# Breakdown at a spherical p-well corner: solution key

**Question.** A square-cornered p-well in 4H-SiC has depth $r$ = 700 ± 20 nm. It breaks down at its corner at $V_s$ = 230 ± 5 V. A plane junction on the same drift layer breaks down at $V_p$ = 1600 ± 20 V. These readings were made for the exercise; the errors are independent standard errors. Infer the plane depletion width $W$ at breakdown and the ionisation coefficient $A$, with their errors.

**Premises.** The corner is part of a sphere of radius $r<W$. Depletion lies in the n-type drift layer, which has uniform doping $N$ and permittivity $\varepsilon$ and is thicker than the depletion layer. Voltages are total drops across that layer, and fields are magnitudes. Electrons and holes share the ionisation rate $AE^7$, and breakdown occurs when its integral along the field path is 1.

## (a) Corner ratio

**Plane junction.** The field falls linearly from $E_p=qNW/\varepsilon$ to zero over $W$, so

$$\frac{AE_p^7W}{8}=1,\qquad V_p=\frac{E_pW}{2}.$$

**Sphere.** With depletion edge $b$, Gauss's law gives

$$E(R)=\frac{qN}{3\varepsilon}\,\frac{b^3-R^3}{R^2},\qquad r\le R\le b.$$

In the ionisation integral alone, approximate this by $E_s(r/R)^2$, where $E_s=E(r)$, and extend the upper limit to infinity. Then $AE_s^7r/13=1$. With $h=r/W$,

$$\eta=\frac{E_s}{E_p}=\left(\frac{13}{8h}\right)^{1/7}.$$

The full field at $R=r$ fixes the edge: $(b/W)^3=h^3+3\eta h^2$. Integrating the full field from $r$ to $b$ and dividing by $V_p$ gives

$$\frac{V_s}{V_p}=\frac{2b^3}{3hW^3}+\frac{h^2}{3}-\frac{b^2}{W^2},$$

and hence

$$\boxed{\frac{V_s}{V_p}=f(h)=h^2+2h\eta-(h^3+3\eta h^2)^{2/3}}$$

## (b) Inversion

With $u=\eta/h$, differentiation gives

$$f'(h)=\frac{2h}{7}\left[7+6u-\frac{7+13u}{(1+3u)^{1/3}}\right].$$

For $0<h<1$, $\eta>1$ and so $u>1$. The bracket is positive because

$$(1+3u)(7+6u)^3-(7+13u)^3=u^2(c_4u^2+c_3u-c_2),$$

with $c_4$ = 648, $c_3$ = 287, $c_2$ = 147, and $c_4+c_3>c_2$. Thus $f$ rises from 0 to 0.534, and the measured ratio 0.144 has one root in this interval:

$h$ = 0.0709, so $W=r/h$ = 9.87 µm.

The plane relations then give

$$A=\frac{8}{E_p^7W}=\frac{W^6}{16V_p^7},$$

that is, $A$ = 2.16 × 10⁻⁴² $\mathrm{cm^6\,V^{-7}}$.

**Check of the approximation.** At this $h$, the full field gives an ionisation integral of 0.969. This is below 1, so the full-field condition would require a higher corner voltage for the same $W$ and $A$.

The approximation $f(h)$ lies below the ratio $V_s/V_p$ obtained with the full field in the ionisation integral, and the gap widens as $h$ grows. Both curves are plotted against $h=r/W$ for the rate $AE^7$, with the ionisation integral held at 1. At the measured ratio of 0.144, where the approximation gives $h$ = 0.0709, the two curves nearly coincide.

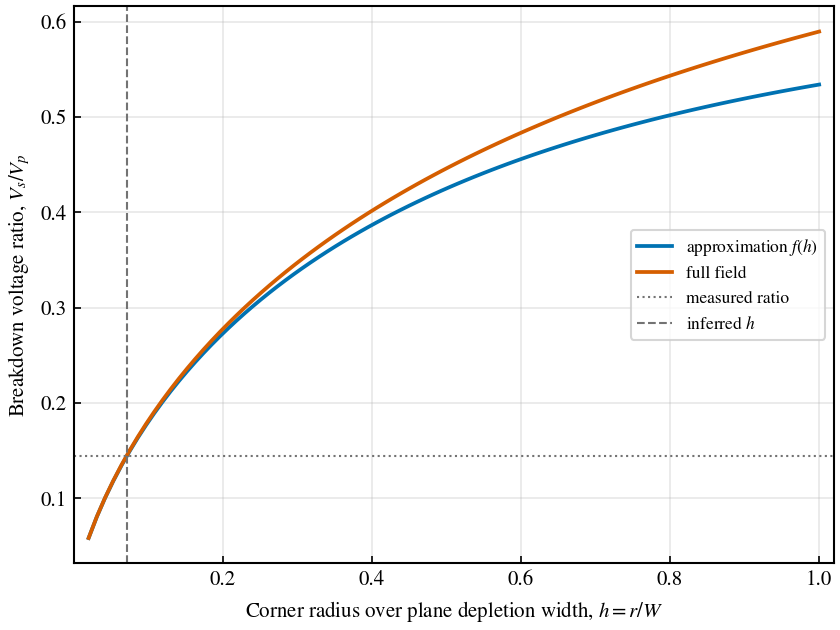

## (c) Errors

Let $S=hf'(h)/f(h)$ = 0.670. Since $\delta\ln h=(\delta\ln V_s-\delta\ln V_p)/S$, to first order

$$\delta\ln W=\delta\ln r-\frac{\delta\ln V_s-\delta\ln V_p}{S},$$

$$\delta\ln A=6\,\delta\ln r-\frac{6}{S}\,\delta\ln V_s+\left(\frac{6}{S}-7\right)\delta\ln V_p.$$

Adding the independent terms in quadrature gives relative standard errors of 4.7 % for $W$ and 26 % for $A$. The corner voltage contributes the largest term to the error of $A$.

**Answer.** $W$ = 9.9 ± 0.5 µm; $A$ = 2.2 × 10⁻⁴² $\mathrm{cm^6\,V^{-7}}$ ± 26 %. Both are parameters of the stated model.